# Appendix A. Thermomechanical angle random walk of a mode-matched gyroscope

A vibratory gyroscope whose sense mode is in contact with a heat bath at temperature $T$ reports an angle whose variance grows as $N^2t$ at long times $t$. For equal modal masses $m$, unit Coriolis coupling and a common angular frequency $\omega_0$ of drive and sense motion, the angle random walk $N$ and the one-sided spectral density $S_\Omega$ of the rate output are given by

$$
N=\sqrt{\frac{k_BT}{mQ\omega_0x_0^2}},\qquad \sqrt{S_\Omega(0)}=\sqrt2\,N. \tag{A1}
$$

Here $Q$ is the quality factor of the sense mode, $x_0$ is the peak drive amplitude and $k_B$ is Boltzmann's constant. The first derivation below propagates a random force through the sense mode and the demodulator. The second introduces no random force: it obtains the variance from Liouville's theorem and the mean work done by a small probe force.

## A.1 Model, readout and conventions

### Mechanics

The model is a silicon tuning-fork gyroscope in a vacuum package, idealised as two rigid proof masses, each $m/2$, on massless springs. The masses move in antiphase, with positions $\pm(d+x,\,y)$ in the frame of the chip. The length $d$ is constant, $x$ is the drive coordinate and $y$ is the sense coordinate. The chip turns at a constant rate $\Omega$, counted positive from $x$ towards $y$, about the normal through the midpoint of the masses. The kinetic energy is

$$
K=\frac m2\left[(\dot x-\Omega y)^2+\bigl(\dot y+\Omega(d+x)\bigr)^2\right]. \tag{A2}
$$

Both modes therefore have the modal mass $m$, which is the sum of the two proof masses, while $x$ and $y$ measure the displacement of one mass.

With a spring energy $m\omega_0^2y^2/2$, Lagrange's equation for $y$ is

$$
m\ddot y+2m\Omega\dot x+m(\omega_0^2-\Omega^2)y=0 .
$$

Unit Coriolis coupling means that the coefficient of $\dot x$ is $2m\Omega$. We work to first order in $\Omega$ and drop the centrifugal term. Losses to the residual gas, the anchors and the solid are represented together by one viscous coefficient $c=m\omega_0/Q$.

The drive motion is prescribed as $x=x_0\cos\omega_0t$. Its frequency equals the undamped frequency of the sense mode, which is the condition of mode matching. Without noise the sense coordinate then obeys

$$
m\ddot y+c\dot y+m\omega_0^2y=F_0\sin\omega_0t,\qquad F_0=2m\Omega\omega_0x_0. \tag{A3}
$$

We take $Q>1/2$, so that free motion is a damped oscillation. Its amplitude decay time and angular frequency are

$$
\tau=\frac{2m}{c}=\frac{2Q}{\omega_0},\qquad \omega_1=\sqrt{\omega_0^2-\tau^{-2}}. \tag{A4}
$$

### Readout

In the steady solution of (A3) the inertial and elastic forces cancel, leaving

$$
\dot y=\frac{F_0}{c}\sin\omega_0t=2Qx_0\Omega\sin\omega_0t. \tag{A5}
$$

The readout multiplies the sense velocity by the reference $\sin\omega_0t$ and divides by $Qx_0$. The rate output and the angle output are

$$
\hat\Omega(t)=\frac{\dot y(t)\sin\omega_0t}{Qx_0},\qquad
\hat\theta(t)=\int_0^t\hat\Omega(u)\,du=\frac{J(t)}{Qx_0}, \tag{A6}
$$

where

$$
J(t)=\int_0^t\dot y(u)\sin\omega_0u\,du. \tag{A7}
$$

For the motion (A5), $\hat\Omega=\Omega(1-\cos2\omega_0t)$. Hence $\hat\theta=\Omega t$ after any whole number of drive periods, and the readout is calibrated.

### Noise conventions

Angle brackets denote ensemble averages. The angle variance and the angle random walk are defined at zero applied rate by

$$
V(t)=\langle\hat\theta(t)^2\rangle,\qquad N^2=\lim_{t\to\infty}\frac{V(t)}{t}. \tag{A8}
$$

For a signal of zero mean with correlation function $R(s)$ at lag $s$, the two-sided and one-sided spectral densities are

$$
P(\omega)=\int_{-\infty}^{\infty}R(s)e^{-i\omega s}\,ds,\qquad S(f)=2P(2\pi f)\quad(f\ge0). \tag{A9}
$$

The variance of the signal is $\int_{-\infty}^{\infty}P\,d\omega/2\pi=\int_0^\infty S\,df$. If the correlation at fixed lag varies periodically with time, $R$ means its average over a period. The one-sided rate density is $\sqrt{S_\Omega}$, in rad s$^{-1}$ Hz$^{-1/2}$. This is the same dimension as the rad s$^{-1/2}$ of $N$, so the factor between them in (A1) is fixed by the definitions (A8) and (A9) and cannot be inferred from the units.

## A.2 First derivation: Langevin force and spectral transfer

### The random force

Add a force $F_n(t)$ of zero mean to the right side of (A3). For a classical viscous damper in equilibrium at temperature $T$, the fluctuation–dissipation theorem gives

$$
\langle F_n(t)F_n(t')\rangle=2k_BTc\,\delta(t-t'), \tag{A10}
$$

so that $P_F=2k_BTc$ and $S_F=4k_BTc$. Because the equation is linear, the response to $F_n$ adds to the steady motion (A5) and does not depend on $\Omega$. We set $\Omega=0$ and consider the stationary state.

### The velocity spectrum

The ratio of velocity to force at time dependence $e^{i\omega t}$ is the admittance

$$
Y(\omega)=\frac{1}{c+im(\omega-\omega_0^2/\omega)}=\int_0^\infty g(u)e^{-i\omega u}\,du. \tag{A11}
$$

The function $g$ is the velocity that follows a unit impulse, that is, the velocity of the free motion starting from $y=0$ and $\dot y=1/m$:

$$
g(u)=\frac{e^{-u/\tau}}{m}\left(\cos\omega_1u-\frac{\sin\omega_1u}{\omega_1\tau}\right). \tag{A12}
$$

A linear system multiplies the spectral density of its input by the squared modulus of its transfer function. Since (A11) implies $c|Y|^2=\operatorname{Re}Y$, the velocity spectrum is

$$
P_v(\omega)=2k_BTc\,|Y(\omega)|^2=k_BT\left[Y(\omega)+Y^*(\omega)\right]. \tag{A13}
$$

The term $Y$ is the transform of $g(s)$ on positive lags, and $Y^*$ is the transform of $g(-s)$ on negative lags. Therefore

$$
R_v(s)=k_BT\,g(|s|). \tag{A14}
$$

At zero lag this gives $m\langle\dot y^2\rangle=k_BT$, so the normalisation of (A10) agrees with equipartition. At resonance $Y(\pm\omega_0)=1/c$, and $P_v(\pm\omega_0)=2k_BT/c$.

### Demodulation

Writing the product of two sines in (A6) as a difference of cosines gives

$$
\langle\hat\Omega(t_1)\hat\Omega(t_2)\rangle=\frac{R_v(t_1-t_2)}{2Q^2x_0^2}
\left[\cos\omega_0(t_1-t_2)-\cos\omega_0(t_1+t_2)\right]. \tag{A15}
$$

At fixed lag the second cosine averages to zero over a period. The period-averaged correlation is thus $R_\Omega(s)=R_v(s)\cos\omega_0s/(2Q^2x_0^2)$, and its transform is

$$
P_\Omega(\omega)=\frac{P_v(\omega-\omega_0)+P_v(\omega+\omega_0)}{4Q^2x_0^2}. \tag{A16}
$$

At $\omega=0$ both terms in the numerator equal $2k_BT/c$. With $c=m\omega_0/Q$,

$$
P_\Omega(0)=\frac{k_BT}{cQ^2x_0^2}=\frac{k_BT}{mQ\omega_0x_0^2}. \tag{A17}
$$

### From rate to angle

The angle variance is the integral of (A15) over the square $0\le t_1,t_2\le t$. Change to the lag $s=t_1-t_2$ and the mean time $u=(t_1+t_2)/2$, a transformation with unit Jacobian. At fixed $s$, the mean time runs from $|s|/2$ to $t-|s|/2$, so that

$$
V(t)=\int_{-t}^{t}(t-|s|)R_\Omega(s)\,ds+B(t). \tag{A18}
$$

The term $B$ comes from the second cosine in (A15). The integral of $\cos2\omega_0u$ over any interval has modulus at most $1/\omega_0$, and hence

$$
|B(t)|\le\frac{1}{2Q^2x_0^2\omega_0}\int_{-\infty}^{\infty}|R_v(s)|\,ds .
$$

This bound is finite and independent of $t$, because (A12) decays exponentially. On division of (A18) by $t$, the term $B/t$ tends to zero. By dominated convergence the first term tends to $\int_{-\infty}^\infty R_\Omega\,ds=P_\Omega(0)$. Together with (A9) and (A17) this gives

$$
N^2=\frac{k_BT}{mQ\omega_0x_0^2},\qquad S_\Omega(0)=2P_\Omega(0)=2N^2,
$$

which is (A1).

### The factor of two and the bandwidth

Dividing the one-sided force spectrum by the square of the Coriolis force per unit rate gives $S_F/(2m\omega_0x_0)^2=N^2$, which is half of $S_\Omega(0)$. Equation (A16) accounts for the difference. Force noise at $\omega_0+\omega$ and at $\omega_0-\omega$ is converted to the same output frequency, and as $\omega\to0$ each of these two sidebands contributes $N^2$ to $S_\Omega$.

The width of the spectrum follows from the limit $Q\to\infty$ at fixed $\omega\tau$. In that limit $|Y(\omega_0\pm\omega)|^2c^2$ tends to $1/(1+\omega^2\tau^2)$, and

$$
S_\Omega(f)=\frac{2N^2}{1+(2\pi f\tau)^2}. \tag{A19}
$$

The rate density is therefore $\sqrt2\,N$ for $2\pi f\tau\ll1$.

## A.3 Second derivation: Liouville's theorem and the work of a probe force

### The readout as a work

Treat the sense mode and its environment as one classical Hamiltonian system. Let $\Gamma$ be its point in phase space and $H_0(\Gamma)$ its time-independent Hamiltonian at $\Omega=0$, including the coupling between mode and environment. At $t=0$ the system has the canonical distribution $e^{-\beta H_0}/Z$, where $\beta=1/k_BT$ and $Z$ is the normalising integral. The origin of $y$ is its equilibrium mean.

From $t=0$ onwards apply a probe force $F_p\sin\omega_0t$ to the sense coordinate. It has the waveform of the Coriolis force, and its amplitude will be sent to zero. The Hamiltonian becomes $H=H_0-yF_p\sin\omega_0t$.

In terms of Poisson brackets, $\dot y=\{y,H\}=\{y,H_0\}$. Along a trajectory, therefore,

$$
\frac{dH_0}{dt}=\{H_0,H\}=-F_p\sin\omega_0t\,\{H_0,y\}=F_p\,\dot y\sin\omega_0t .
$$

Integration gives the work done by the probe,

$$
W=H_0(\Gamma_t)-H_0(\Gamma_0)=F_pJ(t). \tag{A20}
$$

The functional $J$ is the one defined in (A7). The angle output is thus proportional to the work done by a force with the Coriolis waveform, and the statistics of one determine those of the other.

### An identity for the work

Average $e^{-\beta W}$ over the initial states. By (A20), the factor $e^{\beta H_0(\Gamma_0)}$ cancels the canonical weight, leaving

$$
\langle e^{-\beta W}\rangle=\frac1Z\int e^{-\beta H_0(\Gamma_t)}\,d\Gamma_0 .
$$

By Liouville's theorem the map from $\Gamma_0$ to $\Gamma_t$ is one-to-one and preserves volume, also when the Hamiltonian depends on time. We may therefore integrate over $\Gamma_t$ instead, and the integral is $Z$. This yields the Bochkov–Kuzovlev identity

$$
\left\langle e^{-\beta F_pJ}\right\rangle_{F_p}=1, \tag{A21}
$$

where the subscript records the probe amplitude under which the trajectories evolve.

### Expansion in the probe amplitude

Assume that the cumulants of $J$ are finite and that the logarithm of (A21) can be expanded in powers of $F_p$. The cumulant expansion reads

$$
0=-\beta F_p\langle J\rangle_{F_p}+\tfrac12\beta^2F_p^2\operatorname{Var}_{F_p}J+O(F_p^3).
$$

Define the linear response $\chi(t)$ by $\langle J\rangle_{F_p}=\langle J\rangle_0+F_p\chi(t)+O(F_p^2)$. The variance is its zero-force value plus a term of order $F_p$. The coefficient of each power of $F_p$ must vanish separately. The first order gives $\langle J\rangle_0=0$, and the second gives

$$
\langle J^2\rangle_0=2k_BT\,\chi(t),\qquad V(t)=\frac{2k_BT}{Q^2x_0^2}\,\chi(t). \tag{A22}
$$

The variance of the undisturbed gyroscope is now expressed through a mean response, which is a deterministic quantity.

### The mean response

Assume that, to first order in $F_p$, the ensemble mean of $y$ obeys (A3) with $F_p$ in place of $F_0$. The mean displacement and mean velocity vanish in the initial canonical state. The solution with these initial values is

$$
\langle y\rangle=\frac{F_p}{c\omega_0}\left[-\cos\omega_0t+e^{-t/\tau}\left(\cos\omega_1t+\frac{\sin\omega_1t}{\omega_1\tau}\right)\right].
$$

Differentiating and using (A4) gives

$$
\langle\dot y\rangle=\frac{F_p}{c}\left[\sin\omega_0t-\frac{\omega_0}{\omega_1}e^{-t/\tau}\sin\omega_1t\right]. \tag{A23}
$$

Insertion into (A7) yields

$$
2c\,\chi(t)=t-\frac{\sin2\omega_0t}{2\omega_0}-\frac{2\omega_0}{\omega_1}\int_0^te^{-u/\tau}\sin\omega_0u\,\sin\omega_1u\,du. \tag{A24}
$$

To evaluate the integral for an infinite upper limit, write the product of sines as half the difference of cosines at the frequencies $\omega_0\mp\omega_1$. Then use

$$
\int_0^\infty e^{-u/\tau}\cos\nu u\,du=\frac{\tau^{-1}}{\tau^{-2}+\nu^2},\qquad
\tau^{-2}+(\omega_0\mp\omega_1)^2=2\omega_0(\omega_0\mp\omega_1).
$$

The integral becomes

$$
\frac{1}{4\omega_0\tau}\left(\frac1{\omega_0-\omega_1}-\frac1{\omega_0+\omega_1}\right)=\frac{\omega_1\tau}{2\omega_0},
$$

so the last term of (A24) tends to $-\tau$. Combining (A22) and (A24), with $cQ^2=mQ\omega_0$, we obtain

$$
V(t)=\frac{k_BT}{mQ\omega_0x_0^2}\left[t-\tau-\frac{\sin2\omega_0t}{2\omega_0}+r(t)\right]. \tag{A25}
$$

The remainder $r$ comes from the part of the integral beyond $t$ and satisfies $|r|\le2(\omega_0/\omega_1)\tau e^{-t/\tau}$. Every term in the bracket except $t$ is bounded, so the definition (A8) gives the value of $N$ in (A1).

For an absolutely integrable correlation, the Wiener–Khinchin theorem identifies $P_\Omega(0)$ with the long-time limit of $t^{-1}\langle(\int_0^t\hat\Omega\,du)^2\rangle$. This limit is $N^2$, and (A9) gives $S_\Omega(0)=2N^2$, which completes (A1).

### The limit of detection as an energy

In the steady motion (A5) the Coriolis force delivers the mean power $\Pi=F_0^2/2c=2mQ\omega_0x_0^2\Omega^2$. For $t\gg\tau$, the squared ratio of the signal angle to its standard deviation is

$$
\frac{(\Omega t)^2}{N^2t}=\frac{\Pi t}{2k_BT}. \tag{A26}
$$

A rate is thus detected with unit signal-to-noise ratio when the Coriolis force has done the work $2k_BT$ on the sense mode during the measurement. That rate is $N/\sqrt t$.

## A.4 Agreement at finite time and a model example

The two routes agree at every observation time. In the first route, (A6) and (A14) give a double integral that is symmetric in $t_1$ and $t_2$. It equals twice the integral over $t_2<t_1$:

$$
V(t)=\frac{2k_BT}{Q^2x_0^2}\int_0^tdt_1\,\sin\omega_0t_1\int_0^{t_1}dt_2\,g(t_1-t_2)\sin\omega_0t_2 .
$$

The inner integral is the velocity produced from rest by a probe of unit amplitude. The double integral is therefore $\chi(t)$, and the expression coincides with (A22).

Now let $Q\to\infty$ at fixed $t/\tau$ in (A24). Then $\omega_1/\omega_0\to1$ and $(\omega_0-\omega_1)\tau\to0$. The terms at the frequencies $2\omega_0$ and $\omega_0+\omega_1$ are of order $1/\omega_0=\tau/2Q$ and vanish relative to $\tau$. What remains is

$$
V(t)=N^2\left[t-\tau\left(1-e^{-t/\tau}\right)\right]. \tag{A27}
$$

The ratio $V/(N^2t)$ from (A27) is 0.368 at $t=\tau$ and 0.900 at $t=10\tau$. The law $V=N^2t$ consequently describes observation times long compared with the amplitude decay time.

How quickly is this law approached, and does the approach depend on $Q$? The plot shows $V/(N^2t)$ against $t/\tau$ for the large-$Q$ limit (A27) and for the full result (A25) of a strongly damped mode with $Q=2$. The full result oscillates about the limiting curve with a ripple that dies away, and both approach unity with a deficit close to $\tau/t$ at long times.

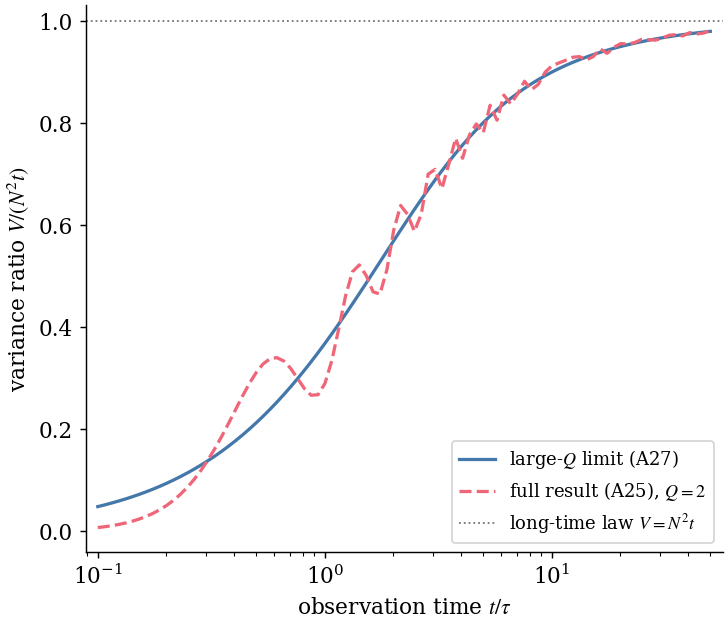

As an example, take a model fork at 300 K. Its assumed parameters are a modal mass of 1.0 × 10⁻⁸ kg, a frequency $\omega_0/2\pi$ of 20 kHz, a sense quality factor of 50000 and a drive amplitude of 5 µm. The following values belong to this model.

| Quantity | Value |
|---|---|
| Decay time $\tau$ | 0.796 s |
| Half-power frequency $1/2\pi\tau$ of (A19) | 0.200 Hz |
| Angle random walk $N$ | 1.62 × 10⁻⁶ rad/√s, or 0.00558 deg/√h |
| One-sided rate density $\sqrt2\,N$ | 2.30 × 10⁻⁶ (rad/s)/√Hz, or 0.474 (deg/h)/√Hz |

## A.5 What each route assumes

### Premises common to both

Both routes use the mechanical model and the readout of Section A.1, with these premises.

- The motion is classical and confined to the two antiphase modes. The parameters $m$, $c$, $\omega_0$ and $T$ are constant.
- The drive has a prescribed amplitude and phase, free of noise and unaffected by the sense motion. Its frequency equals the undamped sense frequency.
- The drive acts on the sense mode through the Coriolis force alone, with no elastic or viscous cross-coupling. The rate is constant and is kept to first order.
- The readout measures the velocity without adding noise or exerting a force. Its reference is in phase with the Coriolis force, and no feedback acts on the sense mode.
- The coefficient $N$ is defined by the long-time limit (A8). That limit requires no expansion in $1/Q$; the limit of large $Q$ enters in (A19) and (A27).

Unit coupling enters through the calibration. If the Coriolis term is $2\kappa m\Omega\dot x$, with $m$ the modal mass of the sense mode and $\kappa>0$, the signal (A5) is multiplied by $\kappa$. The outputs (A6) must then be divided by $\kappa$, and both routes give $N/\kappa$ in place of $N$.

### Premises of the first route

The Langevin route assumes that each realisation of the motion obeys a linear equation with an additive, stationary random force. It takes the strength of that force from the fluctuation–dissipation theorem. It uses second moments and so requires no Gaussian distribution. Linearity makes the noise independent of the applied rate, and the route supplies the whole output spectrum (A16).

Thermal equilibrium enters at the single step (A10). For another stationary force with spectrum $P_F$ and an absolutely integrable velocity correlation, the same steps give

$$
N^2=\frac{P_F(\omega_0)}{2m^2\omega_0^2x_0^2}. \tag{A28}
$$

The force therefore need not be white, since its density at the drive frequency fixes $N$. For independent dampers $c_i$ at temperatures $T_i$, with $c=\sum_ic_i$, the force spectra add. Equation (A1) then holds with $T$ replaced by $\sum_ic_iT_i/c$.

### Premises of the second route

The work route assumes Hamiltonian dynamics for the mode and its environment together, a canonical initial state and a regular expansion in the probe amplitude. It assumes the damped equation (A3) for the ensemble mean at all times considered, which means that the environment is taken to be infinite before $t\to\infty$. It makes no assumption about a random force, its spectrum or the linearity of individual trajectories. The relation (A22) between fluctuation and response is derived within the route, and it refers to zero applied rate. The step from $N$ to $S_\Omega(0)$ uses the integrability of the output correlation.

A single temperature is required, because the cancellation that leads to (A21) uses one value of $\beta$ for the whole system. The viscous form of the damping can be relaxed. Suppose that the mean velocity under the probe is $(F_p/c)\sin\omega_0t$ plus any absolutely integrable transient. Then $\chi(t)$ is $t/2c$ plus a bounded term, and (A22) again gives (A1), with $Q=m\omega_0/c$ defined by the damping at the drive frequency.